Hi Nilufar,

Short answer: use $n=G_0/(\kappa-G_0)$ for the photon number of your laser mode below threshold as long as $\kappa-G_0$ is at least 80 ns⁻¹. In that range, carrier depletion makes the formula read high by less than 10 %, even if the gain slope is three times my working value. With $\kappa=1000$ ns⁻¹, the limit corresponds to a predicted $920/80=11.5$ photons. If the formula gives you more than that, put depletion in.

Here $\kappa$ is the total photon loss rate, half cavity loss and half absorption. $G_0$ is the stimulated-emission coefficient before the photons have used up any carriers. The simple formula leaves it at that value. In the laser, stimulated emission removes carriers, the gain drops, and the damping rises from $\kappa-G_0$ to a larger value $\Gamma$, so the mode holds fewer photons. I solved the steady-state balance for this, with gain linear in carrier number and a carrier lifetime of 1 ns. The inputs are rough values for an 850 nm GaAs vertical-cavity laser, not a fit to your device.

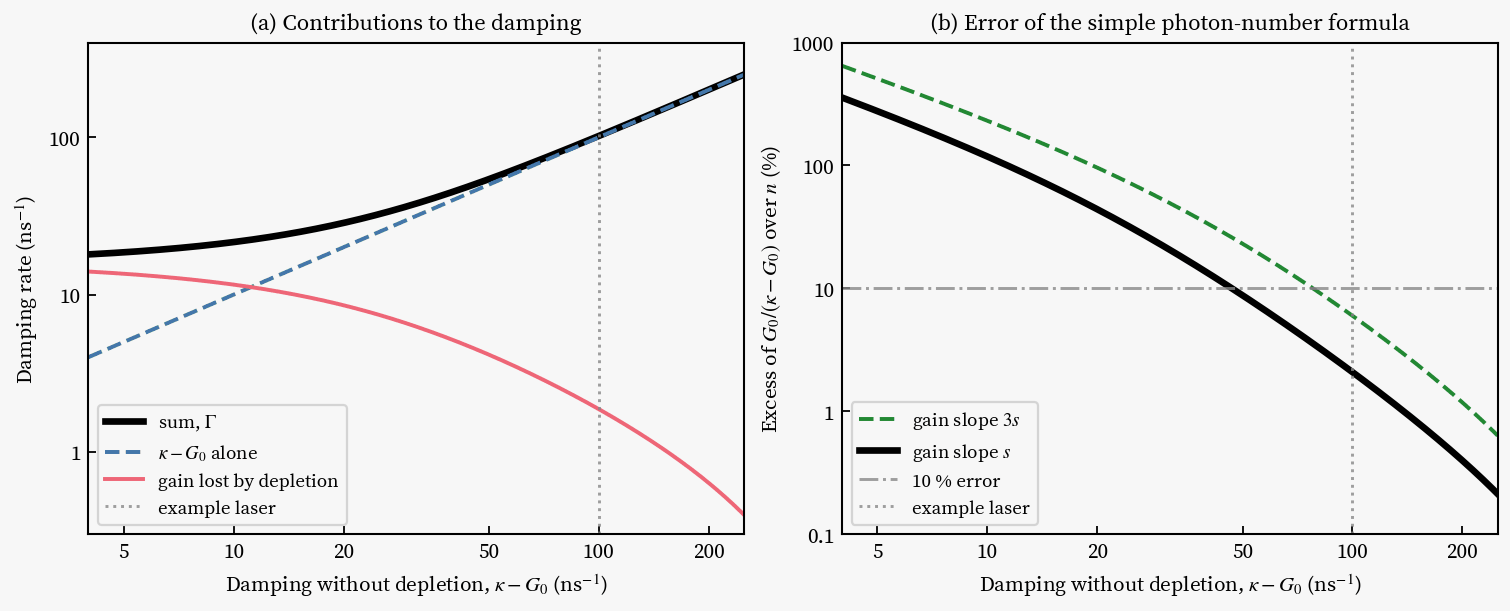

The 80 comes from panel (b), where the green dashed curve drops through the grey 10 % line. That curve is the cautious case. If you can establish that your slope is the smaller one, $s=5.3\times10^{-4}$ ns⁻¹ per carrier, follow the black curve to the same grey line and use that crossing as your limit instead.

Compare the two crossings: a threefold change in slope moves the limit by less than a factor of two. The gain lost is roughly proportional to $sn$, and $n$ itself goes roughly as $1/(\kappa-G_0)$. Dividing the loss by the damping to get a relative error brings in a second such factor:

$$\text{relative error}\;\propto\;\frac{s}{(\kappa-G_0)^2}.$$

At fixed tolerance the limit therefore scales as about $\sqrt{s}$, and $\sqrt3\approx1.7$. So a poorly known slope does limited harm here, and I wouldn't hold up your analysis to measure it better.

Your planned operating point is the dotted line at 100 ns⁻¹. Both curves are below 10 % there, so you can keep the simple result of $900/100=9$ photons.

For a feel of how the formula fails closer to threshold, find the place in panel (a) where the salmon and blue curves meet. There depletion supplies as much damping as $\kappa-G_0$ does, so $\Gamma$ is twice what the simple formula assumes and the predicted photon number is about twice too large. Go to the same horizontal position in panel (b) and the black curve should give you an excess of about 100 %. Further left, the black curve in (a) flattens: bringing $G_0$ closer to $\kappa$ hardly lowers the damping any more, while the simple formula keeps promising more photons.

I'd take the percentages at that end as a warning rather than as a correction factor. My calculation lets the gain respond only to the mean photon number, and near threshold the fluctuations around the mean matter too.

One thing to watch when you apply the limit: the horizontal axis is not pump current. I held $\kappa$ fixed, but in a real diode pumping also changes the absorption, which is part of $\kappa$. Work out both rates at each current, then check their difference against 80 ns⁻¹. If your $\kappa$ or carrier lifetime turns out very different from mine, send me the values and I'll redo the curves.

Best,
Tendai